Appendix: Worked problem on the self-limiting logarithmic law of fast transient charging

PROBLEM

A model gate stack consists of silicon, a SiO₂ interlayer of thickness d₁ = 1 nm, a ZrO₂ layer of thickness d₂ = 4 nm and a metal gate. The temperature is T = 300 K. The relative permittivities are assumed to be κ₁ = 3.9 for the interlayer and κ₂ = 25 for the ZrO₂. At time t = 0 the gate voltage is stepped to a constant positive value, and electrons from the silicon begin to fill traps in the ZrO₂ next to the interlayer. N is the number of trapped electrons per area, with N(0) = 0. The initial capture rate is assumed to be r₀ = 10¹⁸ cm⁻² s⁻¹.

The model has these premises:

1. The trapped electrons form a uniform sheet of charge −qN in the plane between SiO₂ and ZrO₂, where q > 0 is the elementary charge. The layers contain no other charge that changes.
2. During the pulse the potentials of the silicon surface and of the gate are fixed, as are the density and the energy of the electrons in the silicon.
3. Capture passes through an activated state in the plane of the sheet. The rate is proportional to the Boltzmann factor of this state's energy, measured from the electrons in the silicon.
4. The supply of empty traps stays constant, and no trapped electron is emitted.

Constants: q = 1.602 × 10⁻¹⁹ C, k = 1.381 × 10⁻²³ J/K, ε₀ = 8.854 × 10⁻¹² F/m.

(a) Show that dN/dt = r₀ exp(−N/N₀), and find N₀.
(b) Derive N(t) and evaluate it at five times from 1 × 10⁻⁷ s to 0.001 s.
(c) Find the early and late forms of N(t), with bounds on their errors.
(d) Find the threshold-voltage shift at the same five times, its late slope per decade of time, and the time at which it reaches 0.1 V.
(e) A pulse of 0.001 s is followed by a second one of equal length and voltage. All trapped charge is kept in between. How much charge does the second pulse add?

SOLUTION

(a) Feedback of the trapped charge

Let x point from the silicon to the gate, and let C₁ = κ₁ε₀/d₁ and C₂ = κ₂ε₀/d₂ be the capacitances per area of the two layers:

C₁ = 0.0345 F/m², C₂ = 0.0553 F/m².

The sheet changes the potential in its own plane by δφ. Both ends of the stack have fixed potentials, so the field changes by δE₁ = −δφ/d₁ in the interlayer and by δE₂ = +δφ/d₂ in the ZrO₂. Gauss's law at the sheet reads

κ₂ε₀ δE₂ − κ₁ε₀ δE₁ = −qN,

which gives (C₁ + C₂) δφ = −qN. The energy of an electron in this plane therefore rises by

ΔU = −q δφ = q²N/(C₁ + C₂).

By premises 2 to 4 the capture rate is multiplied by exp(−ΔU/kT). Hence

dN/dt = r₀ exp(−N/N₀), with N₀ = kT(C₁ + C₂)/q².

The unit is J · (F/m²)/C² = m⁻², because 1 J = 1 C V and 1 F = 1 C/V. With kT = 25.9 meV,

N₀ = 1.45 × 10¹⁶ m⁻² = 1.45 × 10¹² cm⁻².

Each further N₀ of trapped electrons raises the energy by kT and divides the rate by e.

(b) Trapped density against time

Separating the variables and integrating from the empty stack gives

∫₀ᴺ exp(N′/N₀) dN′ = r₀t,
N₀[exp(N/N₀) − 1] = r₀t,
N(t) = N₀ ln(1 + t/τ), with τ = N₀/r₀.

The time constant is τ = (1.45 × 10¹² cm⁻²)/(10¹⁸ cm⁻² s⁻¹) = 1.45 × 10⁻⁶ s. The values are

t = 1 × 10⁻⁷ s: N = 9.67 × 10¹⁰ cm⁻²
t = 1 × 10⁻⁶ s: N = 7.61 × 10¹¹ cm⁻²
t = 1 × 10⁻⁵ s: N = 3.00 × 10¹² cm⁻²
t = 1 × 10⁻⁴ s: N = 6.16 × 10¹² cm⁻²
t = 0.001 s: N = 9.48 × 10¹² cm⁻²

Inserting N(t) into the rate law gives dN/dt = r₀/(1 + t/τ). The charging limits its own rate, but N has no upper bound under premise 4.

(c) Early and late forms

Write y = t/τ. For s > 0, 1 − s < 1/(1 + s) < 1. Integrating over s from 0 to y gives y − y²/2 < ln(1 + y) < y, so that

0 < r₀t − N(t) < r₀t · y/2.

The early law is thus N ≈ r₀t for t ≪ τ. At t = 1 × 10⁻⁷ s it gives 1.00 × 10¹¹ cm⁻², against 9.67 × 10¹⁰ cm⁻² from the full formula.

For late times, ln(1 + y) = ln y + ln(1 + 1/y), and 0 < ln(1 + 1/y) < 1/y. Hence

0 < N(t) − N₀ ln(t/τ) < N₀τ/t.

The late law is N ≈ N₀ ln(t/τ) for t ≫ τ. At t = 0.001 s it gives 9.4780 × 10¹² cm⁻², against 9.4801 × 10¹² cm⁻² from the full formula. The slope at any time is

dN/d ln t = N₀ y/(1 + y).

It equals N₀/2 at t = τ and tends to N₀ per e-fold of time, or N₀ ln 10 per decade. The initial rate r₀ sets the time τ at which the curve bends, but not the late slope.

Time t runs along a logarithmic axis from 1 × 10⁻⁷ s to 0.001 s in the figure, which shows the full N(t) and the late law N₀ ln(t/τ) for the model stack at T = 300 K and r₀ = 10¹⁸ cm⁻² s⁻¹. The full curve bends upward around τ and then merges with the straight line of the late law. Before τ the late law fails, as it gives negative densities there.

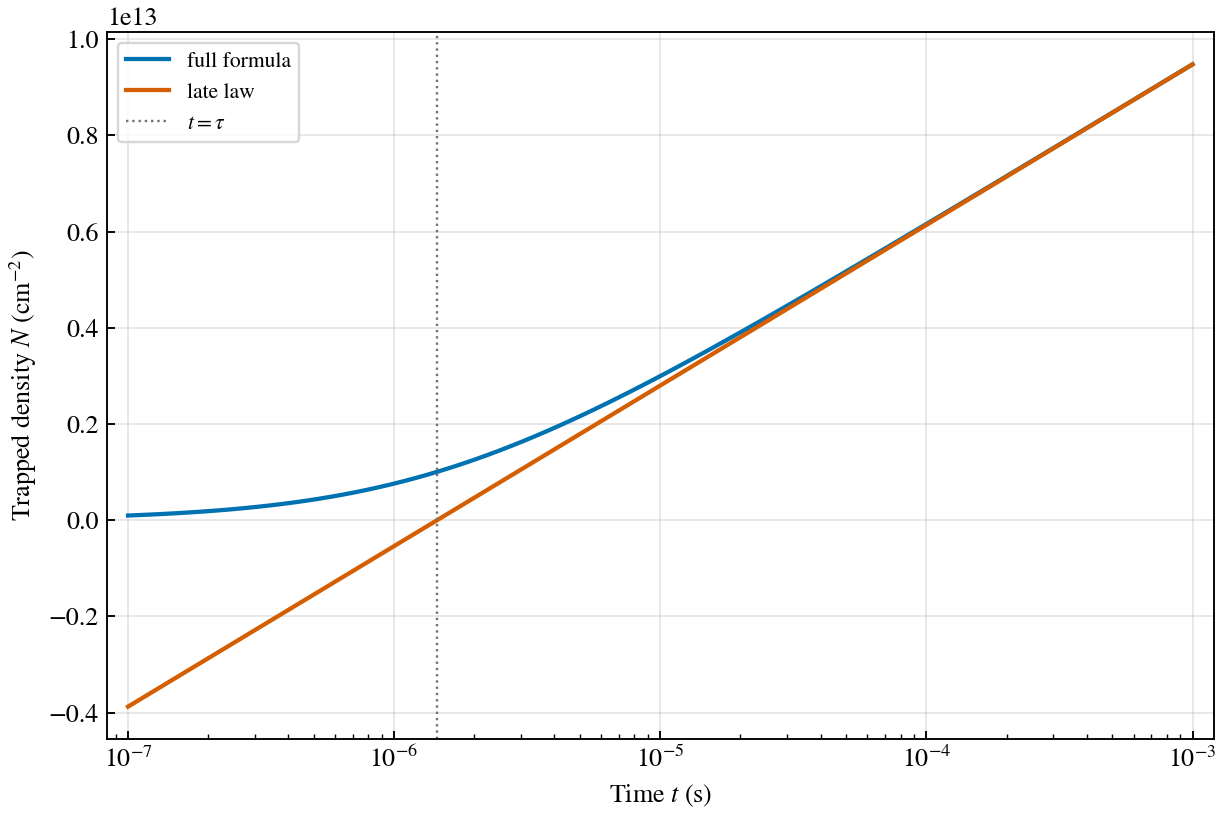

(d) Threshold-voltage shift

The threshold is read so quickly that N does not change. At threshold the silicon has the same surface potential and the same charge with and without the sheet, so the field in the interlayer is also the same. Gauss's law then changes the field in the ZrO₂ by −qN/(κ₂ε₀). The gate voltage must rise by

ΔV = qN d₂/(κ₂ε₀) = qN/C₂.

The shifts are

t = 1 × 10⁻⁷ s: ΔV = 0.00280 V
t = 1 × 10⁻⁶ s: ΔV = 0.0220 V
t = 1 × 10⁻⁵ s: ΔV = 0.0868 V
t = 1 × 10⁻⁴ s: ΔV = 0.178 V
t = 0.001 s: ΔV = 0.274 V

With N₀ from part (a), the late slope per decade is

qN₀ ln 10/C₂ = (kT/q)(1 + C₁/C₂) ln 10 = 0.0967 V.

In this model it depends on the temperature and on the ratio of the two capacitances.

A shift of 0.1 V requires N* = C₂ΔV/q = 3.45 × 10¹² cm⁻². Solving N(t*) = N* for the time gives

t* = τ[exp(N*/N₀) − 1] = 1.42 × 10⁻⁵ s.

(e) Second pulse

If a pulse starts with Nᵢ electrons per area already trapped, the integral in part (b) begins at Nᵢ and yields

N(t) = N₀ ln[exp(Nᵢ/N₀) + t/τ].

The first pulse, of length t, leaves exp(Nᵢ/N₀) = 1 + t/τ. After the second pulse the density is N₀ ln(1 + 2t/τ), the same as after one pulse of twice the length. The added density is

ΔN = N₀ ln[(1 + 2t/τ)/(1 + t/τ)] < N₀ ln 2.

For t = 0.001 s this is ΔN = 1.00 × 10¹² cm⁻², compared with 9.48 × 10¹² cm⁻² trapped in the first pulse. The corresponding additional threshold shift is qΔN/C₂ = 0.0291 V.

RESULT

Under premises 1 to 4, an initially empty stack obeys N(t) = N₀ ln(1 + r₀t/N₀), with N₀ = kT(C₁ + C₂)/q². The numerical values belong to the model stack with the assumed permittivities and initial capture rate.